Stage number for minimum supply current of a charge pump

I want the number of stages N that lets a charge pump deliver a fixed current at a fixed output voltage while drawing the least current from its supply. The capacitors are resized whenever N changes, so that the output voltage is held. Adding a stage then has two opposing effects. It adds one more packet of supply charge per packet delivered, and it gives more voltage headroom, which allows smaller capacitors.

1. Premises and conventions

The pump is a chain of N equal capacitors C. The top plates are joined in a row by switches. One more switch connects the supply VDD to the first top plate, and a last one connects the N-th top plate to the output. Each bottom plate is driven by a clock buffer that puts it either at ground ("low") or at VDD ("high"). Neighbouring stages have opposite clock phases. All voltages refer to ground, and all currents are averages over a clock period 1/f.

I assume the following.

(a) The switch between stages k and k+1 closes while k is high and k+1 is low. The input switch closes while stage 1 is low, and the output switch closes while stage N is high.

(b) All switches are open during the clock edges. A closed switch drops no voltage once the transfer has settled, and each transfer settles fully within its phase.

(c) Each bottom plate has a parasitic capacitance αC to ground, with the same α > 0 in every stage. The top plates have no parasitic capacitance.

(d) The output node stays at a constant voltage Vout, and the load draws a constant average current Iout > 0.

(e) The pump is in its periodic steady state.

(f) The input switch and the clock buffers are fed from the same supply VDD. The supply current Iin counts the charge that enters the pump capacitors and the bottom-plate parasitics. Charge used inside the buffers, the clock generator and the regulator is left out of the count.

The quantities VDD, Vout, Iout, f and α are held fixed. N and C may vary, subject to the output condition derived below. I write

v = Vout/VDD,   w = v − 1,

and take v > 1, so w > 0. The number w is the voltage to be gained, in units of VDD.

2. One charge packet passes through every stage

Let stage k receive a charge q(k−1) from its left and give a charge q(k) to its right in each period. In the steady state the charge on its capacitor returns to the same value after one period, so q(k) = q(k−1). Repeating this from the first stage to the last, I find that the same packet q passes through every switch once per period.

The output node also returns to its state after each period. It receives q from stage N and loses Iout/f to the load. Hence

q = Iout/f.   (1)

The packet size is therefore fixed by the load and the clock, whatever N and C are.

3. The output voltage

Let U(k) be the voltage across capacitor k, top plate minus bottom plate, just after it has received its packet. After giving the packet away the capacitor holds U(k) − d, where

d = q/C.

Stage 1 is charged from VDD while its bottom plate is at ground. Full settling gives

U(1) = VDD.

Next I look at the transfer from k to k+1. At its end, stage k is high and has given up its packet, so its top plate is at VDD + U(k) − d. Stage k+1 is low and has received its packet, so its top plate is at U(k+1). The closed switch makes the two equal:

U(k+1) = U(k) + VDD − d.

Each step along the chain thus adds VDD − d. After N − 1 steps,

U(N) = VDD + (N − 1)(VDD − d).

The last transfer goes to the output. At its end the top plate of stage N is at VDD + U(N) − d, and this equals Vout. Therefore

Vout = VDD + N(VDD − d) = (N + 1)VDD − N Iout/(fC).   (2)

With the load current removed, d vanishes and the output would be (N + 1)VDD. Under load each stage loses d, and there are N such losses.

4. The capacitor that holds the output

I divide (2) by VDD and subtract 1:

w = N − N Iout/(f C VDD).

The last term is positive, so N > w is required. I name the headroom

m = N − w = N + 1 − v > 0.

Solving for C gives

C = N Iout/(f VDD m).   (3)

This is the constraint that ties C to N. As m approaches zero from above, N approaches w and C grows without bound. A pump whose unloaded output equals the target voltage has m = 0, and no finite capacitor lets it deliver current at that voltage.

5. The supply current

I count the charge taken from VDD in one period.

Input switch. Stage 1 receives its packet from the supply. This costs q.

Pump capacitors. While stage k is high, a charge q leaves its top plate. The charge on the bottom plate is opposite to that on the top plate, so a charge q must enter the bottom plate from the buffer, which is then connected to VDD. While stage k is low, q enters the top plate and q leaves the bottom plate to ground. That second flow returns nothing to the supply. Each stage therefore costs q per period, and the N stages cost Nq.

Clock edges. During an edge all switches are open, so the charge on each top plate cannot change. No charge then flows through C. The parasitic αC does change its voltage, by VDD, and takes αC·VDD from the supply on the rising edge. On the falling edge this charge goes to ground. The N stages cost NαC·VDD.

Adding the three parts and multiplying by f,

Iin = (N + 1) Iout + N α f C VDD.   (4)

I insert C from (3) and divide by Iout:

Iin/Iout = N + 1 + α N²/(N + 1 − v).   (5)

The frequency and the load current have dropped out of the ratio. They set the size of the capacitors, while N, v and α set the current ratio.

6. Energy check before minimising

I work out the switch losses separately and compare them with the packet part of the charge count.

In a transfer between two pump capacitors, the left top plate starts at VDD + U(k). The right one starts at U(k+1) − d, which equals U(k) + VDD − 2d. The initial difference is 2d. It falls linearly to zero as the charge q passes, so the switch dissipates

½ · q · 2d = q²/C.

There are N − 1 such transfers. At the input, one side is held at VDD and the other rises by d, so the initial difference is d and the loss is q²/(2C). At the output, one side is held at Vout and the other falls by d, which again gives q²/(2C). The switch losses in one period add up to

(N − 1) q²/C + 2 · q²/(2C) = N q²/C.

The first term of (4) brings in the energy (N + 1) q VDD per period, and the load side takes q Vout. By (2) their difference is

q[(N + 1)VDD − Vout] = q · N d = N q²/C,

which is the same loss. The parasitics take the energy NαC·VDD² from the supply in each period. They pass none of it to the output and end the period in the state in which they began, so all of it is dissipated. The balance closes:

VDD Iin = Vout Iout + N Iout²/(fC) + N α f C VDD².   (6)

7. The minimum over a continuous N

For the moment I let N be any real number above w. I replace N by w + m in (5):

Iin/Iout = 1 + w + m + α(w + m)²/m.

Expanding the square,

(w + m)²/m = w²/m + 2w + m,

so

Iin/Iout = 1 + (1 + 2α)w + (1 + α)m + αw²/m.   (7)

The first two terms do not contain m. The third rises with m: it is the cost of more stages. The fourth falls with m: it is the part of the parasitic cost that headroom removes. To balance them I define

s = √(α/(1 + α)),

which lies between 0 and 1 because α > 0. From this definition α = (1 + α)s², and the last two terms of (7) become

(1 + α)(m + s²w²/m).

Now I complete the square. Since

(m − sw)²/m = m − 2sw + s²w²/m,

I have

m + s²w²/m = 2sw + (m − sw)²/m.

Hence

Iin/Iout = 1 + w[1 + 2α + 2(1 + α)s] + (1 + α)(m − sw)²/m.   (8)

The bracket simplifies. Because 1 − s² = 1/(1 + α), I can write 1 + α = 1/(1 − s²) and α = s²/(1 − s²). Then

1 + 2α + 2(1 + α)s = (1 − s² + 2s² + 2s)/(1 − s²)
= (1 + s)²/[(1 − s)(1 + s)]
= (1 + s)/(1 − s).

So the current ratio for any admissible N is

Iin/Iout = 1 + w(1 + s)/(1 − s) + (1 + α)(m − sw)²/m.   (9)

The last term is never negative, because m > 0. It vanishes at m = sw and nowhere else. This settles the minimum over the whole range N > w, with no separate test of a second derivative. Since N = w + m, the result is

N* = (v − 1)(1 + s),   s = √(α/(1 + α)),   (10)

(Iin/Iout)* = 1 + (v − 1)(1 + s)/(1 − s).   (11)

The last term of (9) is also useful by itself: it is the extra supply current, in units of Iout, caused by choosing a different N.

8. What the optimum means inside the pump

At the optimum m/N = sw/[w(1 + s)] = s/(1 + s). By (3), d = Iout/(fC) = VDD m/N, so

d* = VDD s/(1 + s),   VDD − d* = VDD/(1 + s).

The best voltage loss per stage depends on α and VDD, but not on the target voltage. A higher target calls for more stages of the same kind. The capacitor of each stage is likewise independent of v:

C* = Iout/(f d*) = (Iout/(f VDD))(1 + 1/s).

When α tends to zero, s tends to zero. Then N* tends to v − 1 and the current ratio tends to v, which is the ratio of a lossless converter, as energy conservation requires. At the same time C* grows without bound, so this limit is approached with ever larger capacitors.

When α increases, s increases, since s² = 1 − 1/(1 + α). Both N* and the minimum current ratio then increase.

I can also compare this with the stage number that needs the least total capacitance. From (3),

N C = (Iout/(f VDD)) · N²/m,

and with N = w + m,

N²/m = 4w + (m − w)²/m.

The total capacitance is least at m = w, that is, at N = 2w. The current optimum N* = w(1 + s) lies below 2w because s < 1. For a continuous N, least current therefore means fewer stages and more total capacitance than the smallest pump.

9. The stage number must be an integer

A real chain has a whole number of stages, and N* is in general not whole. Simple rounding is unsafe: it can give N ≤ w, where the pump cannot hold its output. I therefore compare N with N + 1 directly. The headroom changes from m to m + 1, and (7) gives the change of the current ratio:

Δ = (1 + α) + αw²[1/(m + 1) − 1/m]
= (1 + α) − αw²/[m(m + 1)]
= (1 + α){1 − s²w²/[m(m + 1)]}.   (12)

The added stage lowers the current if m(m + 1) < s²w², and raises it if m(m + 1) > s²w². Since m(m + 1) grows with m for m > 0, the sign of Δ changes at most once along the integers, from negative to positive. The best integer is therefore the smallest N > w for which

m(m + 1) ≥ s²w².

In the case of equality, N and N + 1 draw the same current, and I take the smaller number. The positive root of m(m + 1) = s²w² is

m0 = −½ + √(¼ + s²w²),

so the rule reads

N = smallest integer not below w − ½ + √(¼ + s²w²).   (13)

Because m0 > 0, this N satisfies N > w without a further condition.

For an output of twice the supply, w = 1. Then (10) gives N* = 1 + s, which lies between 1 and 2. One stage has m = 0 and is excluded. Two stages have m = 1 and m(m + 1) = 2, which exceeds s² for every α. So doubling the supply under load calls for two stages, whatever the parasitic ratio. Two stages also satisfy N = 2w, so in this case the integer choice for least current is the choice for least total capacitance as well.

10. Numerical illustration: an erase supply from an external input

I take a model pump that makes a 24 V erase supply from an external 12 V input. The load is 0.5 mA and the clock runs at 10 MHz. The parasitic ratio is an assumed parameter, α = 0.1, so the currents below are those of the model.

The voltage ratio is v = 2, hence w = 1. The parasitic ratio gives

s = √(0.1/(1 + 0.1)) = 0.3015.

The continuous optimum follows from (10) and (11):

N* = 1.302,   (Iin/Iout)* = 2.863.

This would correspond to a supply current of 1.432 mA, but it is not a whole number of stages. Rounding N* to the nearest integer would give one stage, whose unloaded output is just 24 V and which has no headroom for a load. Rule (13) asks for the smallest integer not below 1.084, which is N = 2.

For two stages the headroom is m = 1, and (3) gives

C = 8.33 pF per stage,

or 16.7 pF in total. Equation (5) gives

Iin/Iout = 3.40,   Iin = 1.70 mA.

Of this current, 1.50 mA carries the charge packets and 0.200 mA charges the bottom-plate parasitics. The excess over the continuous optimum is 0.537 in units of Iout, which equals the last term of (9).

How does the balance between charge packets and parasitics set the best number of stages? The plot shows the current ratio (5) and its two parts against N, taken as continuous, with v = 2 and α = 0.1 held fixed; the points mark whole numbers of stages. Just above N = 1 the parasitic part falls steeply while the packet part rises steadily, so the total has its minimum at N*, and the lowest of the points is the one at two stages.

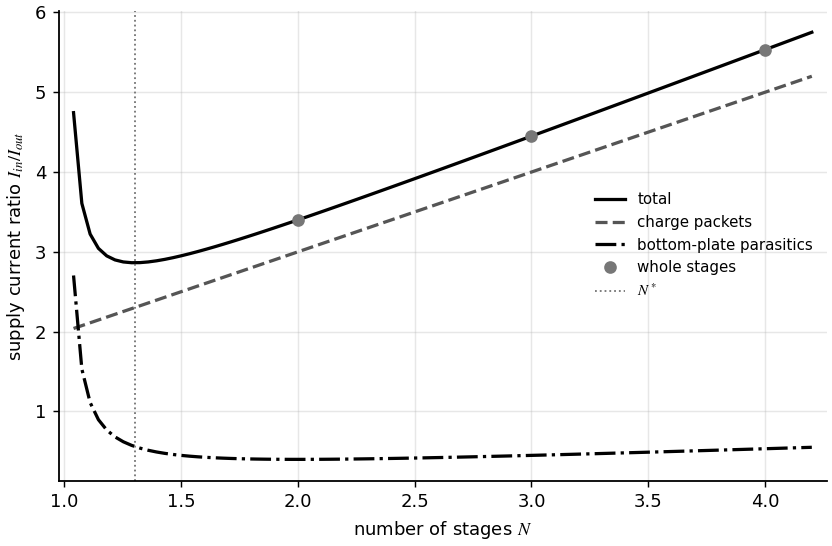

The power balance (6) closes. The input supplies 20.4 mW and the load receives 12 mW. The switches dissipate 6 mW and the parasitics 2.40 mW. The efficiency is 58.8 %.

A third stage would allow a smaller capacitor, 6.25 pF per stage, but the total capacitance would rise to 18.8 pF and the supply current to 2.23 mA. The model erase supply therefore draws its least current with two stages: 1.70 mA from the 12 V input for 0.5 mA at 24 V.